# The cheapest number of pitch-dividing passes

## Model and claim

I take a model memory array whose bit count is set by a family of parallel lines. One patterning pass prints lines at pitch $p_1$. With $N$ passes, each displaced from the one before by $p_1/N$, the interleaved lines have pitch $p_1/N$. I hold fixed the array area, the number of arrays per wafer and the cell pitch along the lines. My unit of function is one bit, and I work from three premises.

1. **Density.** A wafer carries $GN$ bits, where $G$ is the count for a single pass. The number $N$ includes the first pass.
2. **Cost.** A wafer costs $C_0+cN$. The base cost $C_0>0$ covers everything other than the passes, and each pass costs the same amount $c>0$. Every wafer goes through all $N$ passes, so failed arrays are paid for in full.
3. **Yield.** An array survives each pass with probability $e^{-L}$, where $L>0$ is the same for every pass and does not depend on $N$. Passes fail independently, and an array that fails in any pass is discarded whole. The fractional loss per pass is $\ell=1-e^{-L}$, so $L=-\ln(1-\ell)$.

The expected number of good bits per wafer is then $GNe^{-LN}$. I define the cost per good bit as the wafer cost divided by this expectation:

$$K(N)=\frac{C_0+cN}{GNe^{-LN}}=\frac{C_0}{G}\,k(N),\qquad k(N)=\left(\frac1N+r\right)e^{LN},\qquad r=\frac{c}{C_0}. \tag{1}$$

The factor $C_0/G$ does not depend on $N$, so I can minimise the dimensionless cost $k$. I want to show that its least value over real $N>0$ lies at

$$N_*=\frac{\sqrt{C_0^2+4cC_0/L}-C_0}{2c}. \tag{2}$$

I also want to show that the best whole number of passes is $\lfloor N_*\rfloor$ or $\lceil N_*\rceil$ when $N_*\ge1$, and is 1 when $N_*<1$.

## Route 1: the logarithmic slope

I let $N$ range over the positive reals. Since $k$ is positive and the logarithm is increasing, $k$ has the same minimiser as

$$g(N)=\ln k(N)=\ln(1+rN)-\ln N+LN .$$

Differentiating gives

$$g'(N)=\frac{r}{1+rN}-\frac1N+L=L-\frac{1}{N(1+rN)}. \tag{3}$$

The three terms in the middle expression come from the fractional rise in wafer cost, the fractional gain in bit count and the fractional loss of yield, each per unit of $N$. The first two combine into a net saving $1/[N(1+rN)]$, which shrinks as $N$ grows, while the yield penalty stays at $L$.

To establish that there is a single minimum, I differentiate again:

$$g''(N)=\frac{1+2rN}{N^2(1+rN)^2}>0 .$$

The slope $g'$ is therefore continuous and strictly increasing. It tends to $-\infty$ as $N\to0$ and to $L>0$ as $N\to\infty$, so by the intermediate value theorem it has a zero, and by monotonicity that zero is unique. The cost falls strictly to the left of the zero and rises strictly to its right, which makes the zero the global minimiser.

Setting (3) to zero gives

$$N(1+rN)=\frac1L,\qquad\text{that is,}\qquad rN^2+N-\frac1L=0 . \tag{4}$$

The product of the two roots is $-1/(rL)$, so one is negative and one is positive. The positive root is

$$N_*=\frac{\sqrt{1+4r/L}-1}{2r}. \tag{5}$$

Putting $r=c/C_0$ and multiplying numerator and denominator by $C_0$ turns (5) into (2). For the least cost I use (4) to write $1/N_*+r=1/(LN_*^2)$, which gives

$$k(N_*)=\frac{e^{LN_*}}{LN_*^2}. \tag{6}$$

The statement about integers follows from the sign of the slope. Every positive integer below $\lfloor N_*\rfloor$ costs more than $\lfloor N_*\rfloor$, because $k$ falls on that side. Every integer above $\lceil N_*\rceil$ costs more than $\lceil N_*\rceil$, because $k$ rises there. If $N_*<1$, all positive integers lie on the rising side and a single pass is cheapest.

Rationalising the numerator of (5) gives a second form,

$$N_*=\frac{2}{L+\sqrt{L^2+4rL}} .$$

Its denominator exceeds both $2L$ and $2\sqrt{rL}$, so $N_*$ lies below both $1/L$ and $1/\sqrt{rL}$.

## Route 2: a lower bound that is attained

Here I start again from (1) and take no derivative. I construct a lower bound on $k$ that does not contain $N$, and then find the $N$ that attains it. I use two standard inequalities. The weighted inequality of arithmetic and geometric means says that, for $a,b>0$ and $0<w<1$,

$$wa+(1-w)b\ge a^wb^{1-w},$$

with equality precisely when $a=b$. The exponential inequality says that, for real $v$,

$$e^{v-1}\ge v,$$

with equality precisely when $v=1$.

I leave the weight $w$ free and choose $a=1/(wN)$ and $b=r/(1-w)$. The first inequality then bounds the first factor of $k$:

$$\frac1N+r\ \ge\ \left(\frac{1}{wN}\right)^{w}\left(\frac{r}{1-w}\right)^{1-w}, \tag{7}$$

with equality at $1-w=rwN$.

The right side of (7) varies as $N^{-w}$, so I need a bound on the second factor that varies as $N^{w}$. I put $v=LN/w$ in the exponential inequality, multiply by $e$, and raise both positive sides to the power $w$:

$$e^{LN}\ \ge\ \left(\frac{eLN}{w}\right)^{w}, \tag{8}$$

with equality at $LN=w$.

Both sides of (7) and (8) are positive, so I may multiply them. The powers of $N$ cancel, leaving

$$k(N)\ \ge\ B(w)\equiv\left(\frac{eL}{w^2}\right)^{w}\left(\frac{r}{1-w}\right)^{1-w}. \tag{9}$$

This holds for every $N>0$ and every $w$ between 0 and 1. It becomes an equality precisely when (7) and (8) are both equalities. The second condition fixes $N=w/L$, and inserting that into the first gives

$$rw^2+Lw-L=0 . \tag{10}$$

The left side increases for positive $w$, from $-L$ at $w=0$ to $r$ at $w=1$. There is thus one admissible weight,

$$w_*=\frac{\sqrt{L^2+4rL}-L}{2r}.$$

With this weight, $k(N)\ge B(w_*)$ for all $N>0$. Equality holds at $N=w_*/L$, and at any other $N$ inequality (8) is strict. The unique global minimiser is therefore

$$\frac{w_*}{L}=\frac{\sqrt{1+4r/L}-1}{2r}=\frac{\sqrt{C_0^2+4cC_0/L}-C_0}{2c},$$

which is (2). Equation (10) also gives $r/(1-w_*)=L/w_*^2$, so the least cost is

$$B(w_*)=\frac{L\,e^{w_*}}{w_*^2}.$$

With $w_*=LN_*$ this agrees with (6).

To reach the integer statement without borrowing the slope from Route 1, I compare the cost at two arbitrary positive points $M$ and $N$. With $t=N/M$ and $w_M=1/(1+rM)$, equation (1) gives

$$\frac{k(N)}{k(M)}=\left(\frac{w_M}{t}+1-w_M\right)e^{LM(t-1)} .$$

By the inequality of the means the bracket is at least $t^{-w_M}$. Since $t\le e^{t-1}$, that in turn is at least $e^{-w_M(t-1)}$. Hence

$$\frac{k(N)}{k(M)}\ \ge\ \exp\big[(LM-w_M)(t-1)\big]. \tag{11}$$

The quantity $LM-w_M$ increases strictly with $M$, and the two equality conditions make it vanish at $M=N_*$. For $N>M>N_*$ both factors in the exponent of (11) are positive, and for $N<M<N_*$ both are negative. In either case $k(N)>k(M)$. Moving away from $N_*$ on either side thus raises the cost, so the best positive integer is a neighbour of $N_*$.

The equality conditions also identify the weight:

$$LN_*=w_*=\frac{C_0}{C_0+cN_*}.$$

At the continuous optimum the total yield exponent equals the base cost's share of the wafer cost. That share is less than 1, so the overall yield $e^{-LN_*}$ exceeds $1/e$.

## Deciding between the neighbours

Both routes leave me with at most two candidates. For consecutive integers $n$ and $n+1$, I use the identity $(n+1)(1+rn)=n[1+r(n+1)]+1$ in (1) and find

$$\frac{k(n+1)}{k(n)}=\frac{1-\ell_n}{1-\ell},\qquad \ell_n=\frac{1}{(n+1)(1+rn)}. \tag{12}$$

Pass $n+1$ lowers the cost when $\ell<\ell_n$, leaves it unchanged when $\ell=\ell_n$, and raises it when $\ell>\ell_n$. Applying this rule at $n=\lfloor N_*\rfloor$ settles the choice for $N_*\ge1$. The thresholds decrease with $n$ from $\ell_0=1$, so $n$ passes are optimal throughout the interval $\ell_n\le\ell\le\ell_{n-1}$.

## What each route assumes

**Both routes** rest on the three premises, with $C_0$, $c$ and $L$ positive and independent of $N$. Both take the cost per good bit as the objective and admit every positive integer as a pass count. Because they share (1), their agreement checks the minimisation and leaves the premises untested.

**Route 1** assumes that the cost is extended to real $N$ as a twice differentiable function. It needs a slope that increases and changes sign, which turns a stationary point into the global minimum. The linearity of the yield exponent enters this argument through those two properties, and afterwards makes (4) a quadratic.

I can therefore replace $LN$ by any twice differentiable exponent $\Lambda(N)$ with $\Lambda'>0$ and $\Lambda''\ge0$. The curvature $g''$ stays positive, and the slope still runs from negative to positive values. The unique minimiser then satisfies

$$\Lambda'(N)\,N(1+rN)=1, \tag{13}$$

which reduces to (4) for $\Lambda=LN$.

**Route 2** assumes an algebraic form in place of differentiability. It needs the first factor of $k$ to be a sum of positive powers-of-$N$ terms, meaning terms with positive coefficients, so that the inequality of the means applies. It also needs a power-law bound on the yield factor whose exponent cancels the one in (7). The bound (9) holds at each integer as it stands, and real $N$ is needed for attaining it. Any trial weight thus gives a guaranteed floor on the cost before (10) has been solved.

**At the edges of the parameter range** the two routes give the same answers. For $r=0$, equation (3) gives $N_*=1/L$ directly. In Route 2, I drop (7) and use (8) with $w=1$, which gives $k\ge eL$ with equality at the same point. For $L=0$ the slope (3) has no zero and the condition $LN=w$ cannot be met. The cost $1/N+r$ then decreases towards $r$ without reaching a minimum.

## The model array in numbers

I take a cost ratio $r$ of 0.05 and a loss of 2 percent per pass, so $L$ is 0.02020. Equation (5) gives an $N_*$ of 23.01, and (6) gives a least cost of 0.14877. Route 2 gives a weight $w_*$ of 0.4650 and a bound $B(w_*)$ of 0.14877. The overall yield at the continuous optimum is 62.8 percent.

The candidates are 23 and 24 passes. The threshold (12) for going from the first to the second is 1.938 percent. The given loss exceeds it, so **23 passes** are optimal in this model. That choice stays optimal for losses from 1.938 to 2.070 percent per pass. Direct evaluation of (1) gives the following costs.

| Passes $N$ | Overall yield (percent) | $k(N)$ | Cost relative to the best integer |
|---|---|---|---|
| 1 | 98 | 1.0714 | 7.2020 |
| 2 | 96.0 | 0.57268 | 3.8495 |
| 4 | 92.2 | 0.32525 | 2.1863 |
| 8 | 85.1 | 0.20570 | 1.3827 |
| 22 | 64.1 | 0.14888 | 1.0007 |
| 23 | 62.8 | 0.14877 | 1 |
| 24 | 61.6 | 0.14886 | 1.0006 |

The trial weight $w=1/2$ in (9) gives the floor $B(1/2)=\sqrt{8erL}$, which is 0.14821. From this floor alone I know that no pass count undercuts my choice by more than 0.37 percent.

Rounding $N_*$ to the nearest integer cannot replace the comparison. With the same $r$ and an assumed loss of 47 percent, $N_*$ is 1.47, which rounds to 1. The threshold $\ell_1$ is 47.6 percent, above that loss, so two passes are cheaper than one.

The plot below shows $N_*$ against the loss per pass at a fixed $r$ of 0.05, together with the best whole number from the thresholds (12) and a mark at the model array's loss of 2 percent. The continuous optimum stays under both bounds from Route 1, which cross at $L=r$, and it approaches $1/\sqrt{rL}$ for $L\ll r$ and $1/L$ for $L\gg r$. The best whole number follows it down in steps and reaches a single pass at a loss of 47.6 percent.

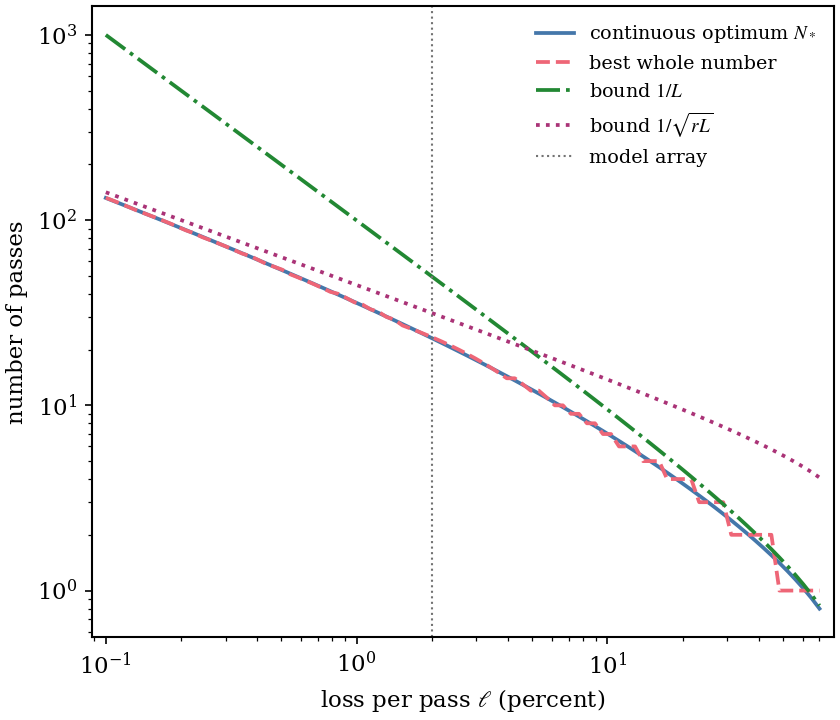

The optimum depends on admitting every integer. For an assumed single-pass pitch of 80 nm, it corresponds to a pitch of 3.48 nm. If I impose an assumed smallest allowed pitch of 15 nm, the pass count cannot exceed 5. This cap lies below $N_*$, where the cost is still falling, so the cap itself is the constrained optimum, at 1.86 times the unconstrained cost.

The optimum also depends on the constant pass yield. If I assume instead that each pass has a loss exponent $LN$, inversely proportional to the final pitch, then $\Lambda=LN^2$. Equation (13) becomes $2LN^2(1+rN)=1$, and with the same $r$ and $L$ the continuous optimum falls from 23.0 to 4.50 passes.